SIZE EFFECT AND EDGE ENHANCEMENT IN A SMALL MASK WINDOW

The result under comment: a flat solid is etched through a circular window of radius a in an inert mask, under stagnant liquid and limited by diffusion. The initial local rate and its average over the window are

v(r) = 2 D c_b / [π N √(a² − r²)],   v̄ = 4 D c_b / (π N a).

Conventions: r is the distance from the window's axis. The liquid fills z > 0, and the mask has no thickness. D is the diffusivity of the etchant, c its concentration and c_b the value of c far away. Rates are positive when solid is lost. Transport is by diffusion alone, with constant D.

Comment 1, on "N"

Problem 1. Each atom of the solid consumes ν etchant particles. Which density is N, and which boundary problem fixes v?

Solution. Let n be the amount of solid atoms per volume. A surface receding at speed v releases n v per area and time, and so consumes ν n v of etchant. Diffusion supplies D ∂c/∂z at z = 0. Hence

N v = D ∂c/∂z,   N = ν n.

N is thus the amount of etchant consumed per volume of solid, which equals the atomic density if ν = 1.

In the stationary state ∇²c = 0. "Diffusion-limited" means c = 0 on the window (r < a). "Inert" means ∂c/∂z = 0 on the mask (r > a). Far away c → c_b.

Comment 2, on the field behind the formula

Problem 2. Solve this mixed boundary problem in closed form.

Solution. Take coordinates ζ ≥ 0 and 0 ≤ μ ≤ 1 with

r² = a²(1 + ζ²)(1 − μ²),   z = a ζ μ.

The window is ζ = 0, and the mask is μ = 0. The scale factors are

h_ζ = a √[(ζ² + μ²)/(1 + ζ²)],
h_μ = a √[(ζ² + μ²)/(1 − μ²)],
h_φ = a √[(1 + ζ²)(1 − μ²)].

For a field that depends on ζ alone, h_μ h_φ / h_ζ = a(1 + ζ²), so Laplace's equation becomes

d/dζ [(1 + ζ²) dc/dζ] = 0.

Its solution is c = A arctan ζ + B. The window requires B = 0, and the far value requires A π/2 = c_b:

c = (2 c_b/π) arctan ζ.

The mask condition holds as well: the normal to the surface μ = 0 points along μ, and c does not vary in that direction.

Comment 3, on the infinite rate at the rim

Problem 3. The gradient of this field diverges at r = a. Show that the field is nevertheless the unique bounded solution whose squared gradient has a finite integral near the rim.

Solution. Close to the rim, at distance ρ from it, ρ ≈ a(ζ² + μ²)/2. The gradient is (dc/dζ)/h_ζ, which gives

|∇c| ≈ 2 c_b / [π √(2aρ)].

Its square grows as 1/ρ, while the volume element contains ρ dρ. The integral is finite, so the field belongs to the stated class.

Let w be the difference of two solutions in this class. Integrate ∇·(w∇w) = |∇w|² over the liquid outside a thin tube of radius ε around the rim and inside a large hemisphere of radius L. Window and mask contribute nothing, since w = 0 on one and ∂w/∂z = 0 on the other.

On the hemisphere, w falls at least as 1/L and its gradient as 1/L², because w, continued evenly across the mask plane, is harmonic outside the sphere of radius a and vanishes at infinity. With an area proportional to L², this term tends to zero.

On the tube, let |w| ≤ M and let G(ε) be the surface integral of |∇w|². The tube's area is proportional to ε, so by the Cauchy–Schwarz inequality the term is at most a constant times M √(εG). Since ∫G dε is finite and ∫dε/ε diverges at zero, εG cannot stay above a positive constant. The term therefore vanishes along some sequence ε → 0. What remains is ∫|∇w|² dV = 0, so w is constant, and its value on the window makes it zero.

Comment 4, on the factor 2/π and the square root

Problem 4. Obtain v(r) from the field.

Solution. At fixed r, μ changes near the window by terms of order ζ². To first order, therefore, z = aμζ with μ = √(1 − r²/a²), and aμ = √(a² − r²). The slope of arctan ζ at ζ = 0 is 1, so

∂c/∂z = 2 c_b / [π √(a² − r²)].

Multiplication by D/N gives v(r). At the centre, v(0) = 2 D c_b/(π N a).

Comment 5, on the average

Problem 5. Find the total uptake J, the average rate, and the ring at the rim that supplies half of the dissolved solid.

Solution. The uptake outside radius r is

∫ from r to a of 2πr′ · 2 D c_b / [π √(a² − r′²)] dr′ = 4 D c_b √(a² − r²).

At r = 0 this is J = 4 D c_b a. Division by N and by the area πa² gives v̄ = 4 D c_b/(π N a), which is 2 v(0).

J grows as a and the area as a². This is the size effect: a window twice as wide has half the average rate. Written as v̄ = D c_b/(N δ), the result assigns the window a diffusion layer of thickness δ = πa/4.

Half of J enters outside the radius where √(a² − r²) = a/2, that is r = (√3/2) a. This outer ring is 1/4 of the area. At its inner edge the local rate equals v̄.

The division of the uptake into two halves is illustrated by plotting the local rate, relative to v̄, and the fraction of J that enters inside radius r, both against r/a; in this form the curves hold for every window size. At r = (√3/2) a the rate crosses its average just where the fraction reaches 1/2. Beyond this radius the rate climbs steeply towards the rim, where it diverges, so the plot stops short of r = a.

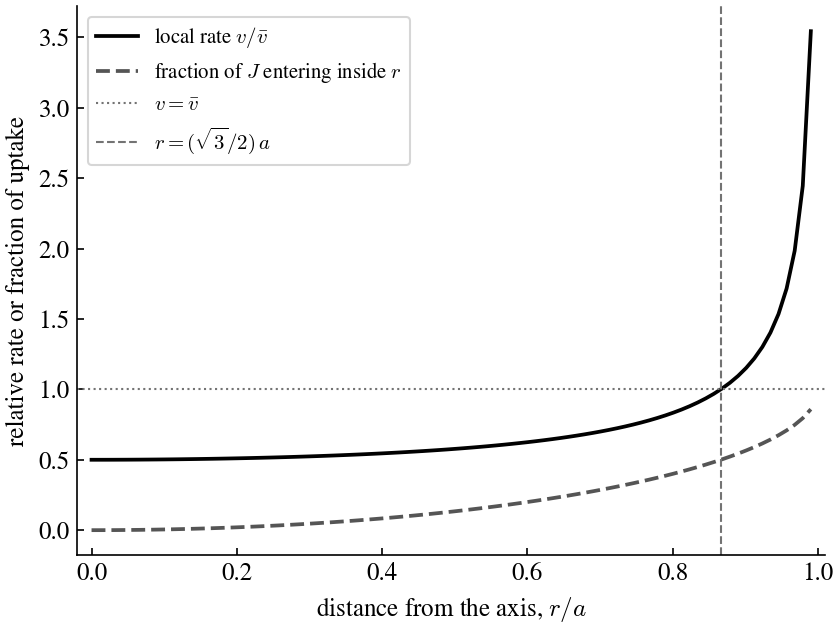

Comment 6, on "initial"

Problem 6. The formula needs a stationary field but a flat surface. Let the window be exposed at t = 0 to liquid of uniform concentration c_b. Find the leading excess of the uptake over J at late times, and the width of the rim zone in which the surface can no longer be taken as flat.

Solution. From afar the window is a point sink of strength J on an impermeable plane. At distance s it lowers the concentration by

[J/(2πDs)] erfc[s/√(4Dt)] ≈ J/(2πDs) − J/[2πD √(πDt)]   for s ≪ √(Dt).

The first term belongs to the stationary field. The second acts near the window as a rise of the far value c_b. With J = 4 D c_b a, the relative excess of the uptake is, to first order in a/√(Dt),

e = 2a / [π √(πDt)].

For the rim, let b = a − r. When b ≪ a, v ≈ v̄ √a/(2√(2b)). The depth v t equals the distance b at

b = (a/2)(v̄t/a)^(2/3).

Flatness at this scale requires a distance from the rim much larger than b.

"Initial" thus means a²/D ≪ t ≪ a/v̄. The ratio of these two limits is a v̄/D = 4c_b/(πN). It does not contain a, so the interval exists for every window size if c_b ≪ N.

Comment 7, on numbers

Problem 7. A window 10 µm in diameter exposes copper to a ferric chloride solution with 100 mol/m³ of Fe(III). Treat this as a model system with the assumed reaction Cu + 2 Fe³⁺ → Cu²⁺ + 2 Fe²⁺, an assumed diffusivity D = 5 × 10⁻¹⁰ m²/s and an assumed amount density of the metal n = 1.4 × 10⁵ mol/m³. Find the rates, and test the premises at t = 2 s.

Solution. The radius is a = 5 µm. With ν = 2, N = 2.80 × 10⁵ mol/m³. The rates are:

average over the window: v̄ = 45.5 nm/s
centre: v(0) = 22.7 nm/s
at r = 9a/10: v = 52.2 nm/s

Half of the metal is removed from a ring of width (1 − √3/2) a = 0.670 µm along the mask edge.

At the chosen time the excess uptake is e = 5.68 %, and the stationary rate corresponds to an average depth v̄t = 90.9 nm, or 1.82 % of the radius. Both fractions are below 1/10. The rim zone of Comment 6 has b = 0.173 µm, less than the width of the half-removal ring. The ratio 4c_b/(πN) is 4.55 × 10⁻⁴, so the two time limits are well separated.

In this model the window therefore etches at first as a shallow dish that is deepest towards the mask edge, with an average rate twice that at the centre.